# How a floating-gate cell departs from its dummy transistor

A dummy transistor has its floating gate tied to the control gate. Its gate coupling is one and its drain coupling is zero. Replace the tie by a capacitive divider, leaving the channel unchanged. Which way do the drain current and the saturation point move, and by how much?

## The model

Take an n-channel device with source and body at 0 V, drain voltage $V_D\ge 0$ and constant capacitances. The isolated floating gate has total capacitance $C_T$ and stored charge $Q$. Its couplings $a_i=C_i/C_T$ are non-negative and add up to one over control gate, drain, source and body. Charge balance gives the floating-gate potential

$$V_F=a_GV_G+a_DV_D+\frac{Q}{C_T}.$$

Let $V_{TF}$ be the threshold seen from the floating gate, and $B$ the gain factor of the device driven from that gate. The square-law model sums the local gate overdrive along the channel. Below saturation,

$$I_D=B\int_0^{V_D}(V_F-V_{TF}-V)\,dV=B\left[(V_F-V_{TF})V_D-\tfrac12V_D^2\right].$$

Define $V_T$ as the control-gate threshold **at zero drain bias**, so that $a_GV_T+Q/C_T=V_{TF}$. With $U=V_G-V_T$, subtraction gives

$$V_F-V_{TF}=a_GU+a_DV_D.$$

The triode current is therefore

$$I_D=B\left[a_GUV_D-\left(\tfrac12-a_D\right)V_D^2\right].$$

Saturation starts when the overdrive at the drain end vanishes, $V_D=V_F-V_{TF}$. For $U>0$ and $a_D<1$ this means

$$V_{D,\mathrm{sat}}=\frac{a_GU}{1-a_D}.$$

Above this voltage the integral stops at $V_F-V_{TF}$, and $I_D=\tfrac B2(a_GU+a_DV_D)^2$.

The saturation point must not be sought at the top of the triode parabola. The slope at $V_{D,\mathrm{sat}}$ is $Ba_DV_{D,\mathrm{sat}}$, which is positive for $a_D>0$. It vanishes in the dummy, where the two points coincide.

## The starting point

The model device has an assumed gain factor $B=$ 100 µA/V² and an assumed threshold $V_{TF}=$ 1 V. The dummy is biased at $V_G=$ 3 V and $V_D=$ 0.5 V. The tie makes $V_F=V_G$, hence $V_T=V_{TF}$ and $U=$ 2.00 V.

Its saturation point is $U$ itself, and its triode current is $B(UV_D-V_D^2/2)=$ 87.5 µA.

In changes 1 to 3, $V_G$ is reset where necessary so that $U$ keeps this value. Change 4 holds $V_G$ instead.

## Change 1: lower the gate coupling

*The divider has an assumed gate coupling of 0.8. The remainder goes to source and body, so the drain coupling stays zero.*

**Reasoning.** The floating gate receives a smaller part of the overdrive. Both the current and the saturation voltage must fall. The saturation voltage falls by the fraction $1-a_G$. The triode current falls by a larger fraction, because the positive term shrinks while the subtracted term $V_D^2/2$ stays.

**Calculation.** The saturation point moves from 2.00 V to 1.60 V. The current changes by

$$\Delta I_D=-B(1-a_G)UV_D,$$

which is −20.0 µA. The new current is 67.5 µA, a relative change of −22.9 %. The saturation voltage changes by −20.0 %.

## Change 2: add drain coupling at fixed gate coupling

*Starting from the cell of change 1, capacitance is moved from source and body to the drain until the drain coupling has the assumed value 0.1.*

**Reasoning.** A positive drain voltage now lifts the floating gate by $a_DV_D$. The current rises. The drain has to catch up with an overdrive that rises with it, so saturation moves to a higher voltage. The current gain contains $V_D$ twice: once in the lift of the gate and once in the voltage that drives the channel. Halving $V_D$ therefore cuts this gain to a quarter, whereas it halves the loss of change 1.

**Calculation.** Relative to change 1,

$$\Delta I_D=+Ba_DV_D^2,$$

which is 2.50 µA and brings the current to 70.0 µA. The saturation voltage is multiplied by $1/(1-a_D)$ and becomes 1.78 V.

The part of the earlier loss that is recovered is $a_DV_D/[(1-a_G)U]$, or 12.5 %. The cell remains below the dummy in both current and saturation voltage.

## Change 3: give the whole remainder to the drain

*The gate coupling stays at 0.8. The source-and-body share tends to zero at fixed $B$, so that $a_D\to1-a_G$.*

**Reasoning.** The floating gate now divides between control gate and drain. When $V_D=U$, the lost gate drive $(1-a_G)U$ is replaced by an equal drain contribution. At that voltage the cell and the dummy have the same floating-gate overdrive, and both are at the edge of saturation. Below it the cell carries less current than the dummy; above it, more.

**Calculation.** The saturation voltage tends to

$$\frac{a_GU}{1-(1-a_G)}=U,$$

so it returns to 2.00 V. In the triode region the difference from the dummy is

$$\Delta I_D=-B(1-a_G)V_D(U-V_D).$$

At $V_D=$ 0.5 V this is −15.0 µA. Now raise the drain to 3 V, where both devices are saturated. The dummy carries 200 µA and the cell 242 µA, so the sign has reversed.

The limiting cell's current crosses the dummy's at $V_D=U$ and keeps rising, while the dummy's stays flat from there on. The cell of change 1, without drain coupling, levels off earlier and stays below both. The drain current is plotted against $V_D$ at fixed $U=$ 2 V and $B=$ 100 µA/V², with $a_G=$ 0.8 for both cells.

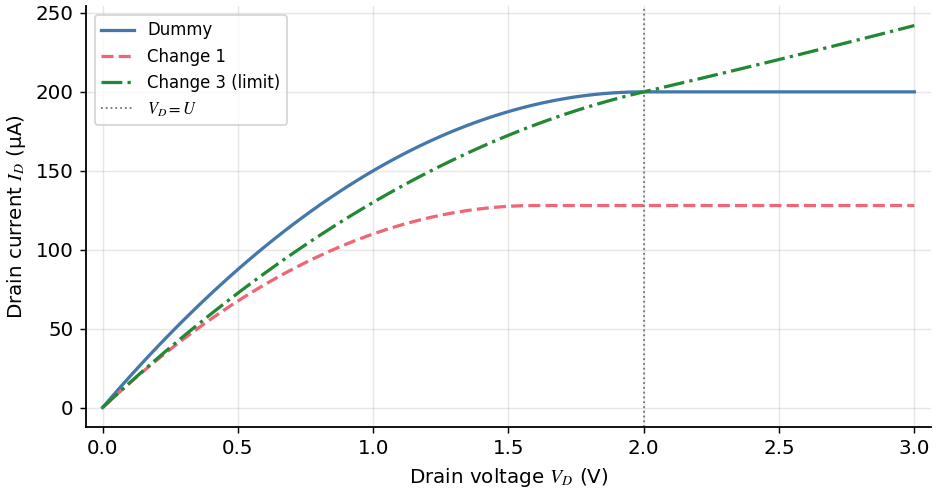

This case also gives a bound. Since the couplings are non-negative and add up to one, $a_G\le1-a_D$, and therefore $V_{D,\mathrm{sat}}\le U$. Drain coupling displaces saturation upward relative to a cell with the same $a_G$ and no drain coupling. At equal $U$, it cannot displace it above the dummy's value.

## Change 4: hold the gate voltage instead of the overdrive

*Return to the couplings of change 1, with an uncharged floating gate and $V_G$ held at 3 V.*

**Reasoning.** The divider now acts twice. It weakens the control of the floating gate, and it raises the threshold seen from the control gate. The current and saturation voltage must fall further than in change 1.

**Calculation.** With $Q=0$, the threshold is $V_T=V_{TF}/a_G=$ 1.25 V, and $U$ drops to 1.75 V. Since $a_GU=a_GV_G-V_{TF}$, the difference from the dummy is

$$\Delta I_D=-B(1-a_G)V_GV_D.$$

This is −30.0 µA. The loss exceeds that of change 1 by the factor $V_G/U$, taken with the dummy's $U$, which is 1.50. Saturation starts at 1.40 V.

## The results together

The currents are for $V_D=$ 0.5 V.

| Case | $a_G$ | $a_D$ | $U$ (V) | $V_{D,\mathrm{sat}}$ (V) | $I_D$ (µA) |
|---|---|---|---|---|---|
| Dummy | 1 | 0 | 2.00 | 2.00 | 87.5 |
| Change 1 | 0.8 | 0 | 2.00 | 1.60 | 67.5 |
| Change 2 | 0.8 | 0.1 | 2.00 | 1.78 | 70.0 |
| Change 3 (limit) | 0.8 | 0.20 | 2.00 | 2.00 | 72.5 |
| Change 4 | 0.8 | 0 | 1.75 | 1.40 | 57.5 |

To predict the response, first state whether $U$ or $V_G$ is held. Then follow the floating-gate overdrive $a_GU+a_DV_D$: its change sets the sign of the current change, and its equality with $V_D$ sets the saturation point.